# Half-selection strengthens a toggle cell

**Problem.** A toggle cell stores its bit in two identical magnetic layers coupled antiparallel. Each write line alone produces an in-plane field $H$ at angle $\pi/4$ to the easy axis. Find the barrier between the two stored states while one line is energised, and show when it exceeds the zero-field barrier.

**Answer.** With $E_0$ the zero-field barrier and $H_f=\sqrt{H_kH_J}$,

$$\Delta E=E_0\sqrt{1+(H/H_f)^4}$$

in the strong-coupling limit $H_k/H_J\to0$ at fixed $H/H_f$.

## Premises and conventions

1. Each layer is uniformly magnetised in the plane, with moment $m=M_sV$ at angle $\theta_1$ or $\theta_2$ to the easy axis. Both layers have the same $m$ and the same anisotropy field $H_k$.
2. The coupling energy is $\tfrac12\mu_0mH_J\cos(\theta_1-\theta_2)$ with $H_J>0$. This fixes the convention for $H_J$: without anisotropy, it is the field that makes the layers parallel.
3. The cell outline is circular. By symmetry, the in-plane dipolar coupling is then proportional to $\cos(\theta_1-\theta_2)$, as is the bilinear exchange. For stacked layers both favour antiparallel alignment here, so $H_J=H_{ex}+H_{dip}$.
4. The field has angle $\phi$ to the easy axis, and $H_J>H_k+2H$.

SI units are used. The energy is

$$\frac{E}{\mu_0m}=\frac{H_J}{2}\cos(\theta_1-\theta_2)+\frac{H_k}{2}(\sin^2\theta_1+\sin^2\theta_2)-H[\cos(\theta_1-\phi)+\cos(\theta_2-\phi)].$$

## Step 1: Separate rotation from canting

Write $\theta_1=\eta-\delta$ and $\theta_2=\eta+\delta-\pi$, with $-\pi/2\le\delta\le\pi/2$. The angle $\eta$ gives the direction of the antiparallel axis, and $\delta$ is the canting of each layer. At zero field the stored states are $\eta=0$ and $\eta=\pi$, both with $\delta=0$.

The three terms become

- $\cos(\theta_1-\theta_2)=-\cos2\delta$,
- $\sin^2\theta_1+\sin^2\theta_2=1-\cos2\eta\cos2\delta$,
- $\cos(\theta_1-\phi)+\cos(\theta_2-\phi)=2\sin\delta\,\sin(\eta-\phi)$.

With $s=\sin\delta$ and $\cos2\delta=1-2s^2$,

$$\frac{E}{\mu_0m}=-\frac{H_J}{2}+H_k\sin^2\eta+(H_J+H_k\cos2\eta)s^2-2Hs\sin(\eta-\phi).$$

## Step 2: Eliminate the canting

Since $H_J>H_k$, the coefficient of $s^2$ is positive. At given $\eta$ the energy therefore has one minimum in $s$, at

$$s_*=\frac{H\sin(\eta-\phi)}{H_J+H_k\cos2\eta}.$$

Premise 4 gives $|s_*|\le H/(H_J-H_k)<1/2$, so this canting is allowed. Insertion yields

$$\frac{W(\eta)}{\mu_0m}=-\frac{H_J}{2}+H_k\sin^2\eta-\frac{H^2\sin^2(\eta-\phi)}{H_J+H_k\cos2\eta}.$$

## Step 3: Identify the barrier

$W$ has period $\pi$. The shift $\eta\to\eta+\pi$ reverses the sign of $s_*$ and interchanges the directions of the two layers. The two stored states therefore remain equal in energy in the field.

A path between them either turns $\eta$ continuously through $\pi$ or passes through the parallel configuration $\theta_1=\theta_2$. The second kind costs more:

- in the parallel configuration, $E/(\mu_0m)\ge H_J/2-2H$;
- along the first kind of path with $s=s_*$, $W/(\mu_0m)\le-H_J/2+H_k$.

By premise 4 the first bound lies above the second. The lowest path thus turns $\eta$ through $\pi$ and meets every value of $W$. No such path can stay below the maximum of $W$, and the path with $s=s_*$ attains it. Hence

$$\Delta E=\max_\eta W-\min_\eta W.$$

At $H=0$ this gives $E_0=\mu_0mH_k$, the anisotropy barrier of both layers together.

## Step 4: Take the strong-coupling limit

Let $h=H/H_f$ and $\kappa=H_k/H_J$. Since $H^2/H_J=h^2H_k$, apart from a constant,

$$w(\eta)=\frac{W}{E_0}=\sin^2\eta-\frac{h^2\sin^2(\eta-\phi)}{1+\kappa\cos2\eta}.$$

Premise 4 reads $1>\kappa+2h\sqrt\kappa$, which is met as $\kappa\to0$ at fixed $h$. In this limit the denominator tends to 1.

For one energised line, $\phi=\pi/4$ and $\sin^2(\eta-\pi/4)=(1-\sin2\eta)/2$. Therefore

$$w=\frac{1-h^2}{2}-\frac12\left(\cos2\eta-h^2\sin2\eta\right).$$

Define $r=\sqrt{1+h^4}$ and $\tan\chi=h^2$, with $0\le\chi<\pi/2$. Then $\cos\chi=1/r$ and $\sin\chi=h^2/r$, so

$$w=\frac{1-h^2}{2}-\frac r2\cos(2\eta+\chi).$$

The minimum is at $\eta=-\chi/2$ and the maximum at $\eta=\pi/2-\chi/2$. Their difference is $r$:

$$\boxed{\Delta E=E_0\sqrt{1+\left(\frac{H}{H_f}\right)^4}}$$

The other line has $\phi=-\pi/4$. This replaces $\eta$ by $-\eta$ in $w$ and leaves the barrier unchanged.

## Step 5: Compare with both lines energised

Two equal line fields at $\pm\pi/4$ add to a field $\sqrt2H$ along the easy axis. With $\phi=0$ and $h$ replaced by $\sqrt2h$, the same limit gives

$$w=\frac{1-2h^2}{2}(1-\cos2\eta).$$

The barrier $|1-2h^2|E_0$ vanishes at $\sqrt2H=H_f$, which identifies $H_f$ as the spin-flop field. Above it, the minimum lies at $\eta=\pm\pi/2$, perpendicular to the easy axis. If the two-line field exceeds $H_f$, then $h^2>1/2$, and a cell on one energised line has $\Delta E>(\sqrt5/2)E_0$.

The plot below shows both barriers against the single-line field $h=H/H_f$ in the limit $\kappa\to0$, with equal fields from the two lines when both are energised. One energised line raises the barrier steadily above $E_0$, whereas two lines first lower it to zero at the spin flop and then let it grow again.

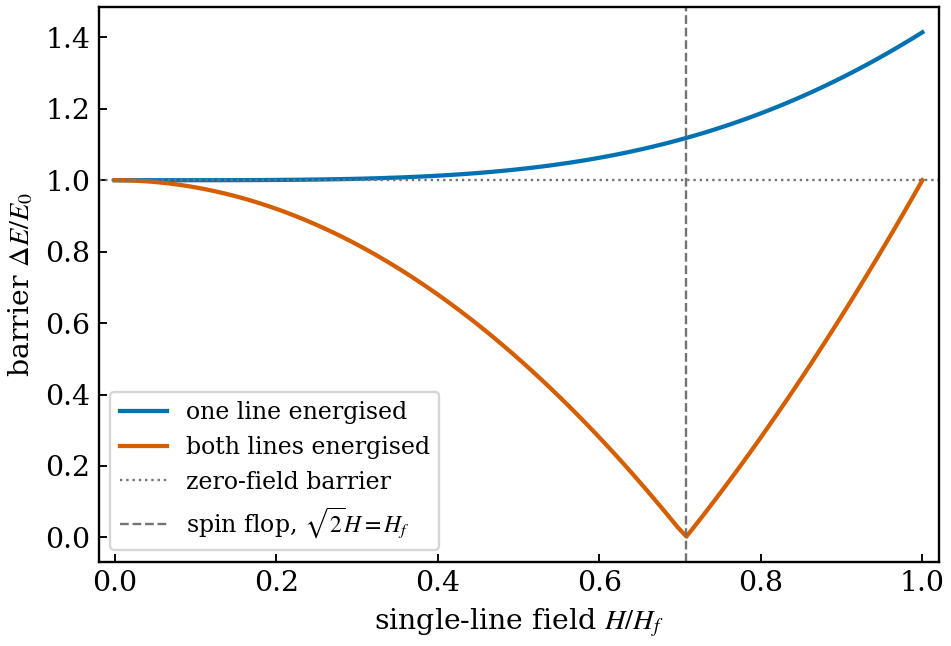

## Step 6: Correct for finite coupling

To first order in $\kappa$, $w$ gains the term $\kappa h^2\sin^2(\eta-\pi/4)\cos2\eta$. Because the unperturbed slope vanishes at an extremum, the first-order change of each extreme value is this term evaluated at the unperturbed position. The difference gives

$$\frac{\Delta E}{E_0}=r-\frac{\kappa h^2}{r}+O(\kappa^2).$$

The correction lowers the barrier. For weak fields put $h^2=\kappa y$ with $y$ fixed. The neglected terms are then of order $\kappa^3$ or higher, and

$$\frac{\Delta E}{E_0}-1=\kappa^2\left(\frac{y^2}{2}-y\right)+O(\kappa^3).$$

The barrier rises above $E_0$ when $y>2$. Since $H^2=yH_k^2$, the leading condition for strengthening is $H>\sqrt2H_k$. In the limit $\kappa\to0$ this threshold tends to $h=0$, so the boxed law gives strengthening at every fixed $h>0$.

## Numerical illustration: a scaled 90 nm cell

Consider a circular model cell of diameter 90 nm at 300 K. All other inputs are assumed: layer thickness 4 nm, magnetisation 1000 kA/m, $\mu_0H_k=$ 10 mT, $\mu_0H_{ex}=$ 100 mT, $\mu_0H_{dip}=$ 80 mT, and a single-line field $\mu_0H=$ 35 mT.

The dipolar contribution raises $\mu_0H_J$ to 180 mT. Premise 4 is satisfied, and

$\mu_0H_f=$ 42.4 mT, $h=$ 0.825, $\kappa=$ 0.0556.

The two-line field is $\sqrt2\mu_0H=$ 49.5 mT, above the flop field. The zero-field barrier is $E_0=$ 2.54 × 10⁻¹⁹ J, or 61.4 $k_BT$.

| Calculation with one line energised | $\Delta E/E_0$ | $\Delta E/(k_BT)$ |
|---|---:|---:|
| Boxed law | 1.21 | 74.3 |
| With first-order correction | 1.18 | 72.4 |
| Extremes of $W$ at finite $\kappa$ | 1.18 | 72.5 |

All three values of $\Delta E/E_0$ exceed 1. Using the last row and an Arrhenius rate with an assumed field-independent prefactor, half-selection reduces the reversal rate by a factor of 6.1 × 10⁴.

At fixed $H$ and $H_k$, a larger $H_J$ raises $H_f$ and so reduces the relative strengthening. With exchange coupling alone, the boxed law would give $\Delta E/E_0=$ 1.58, compared with 1.21 for the dipole-enhanced coupling. In this model cell, one energised line still raises the barrier.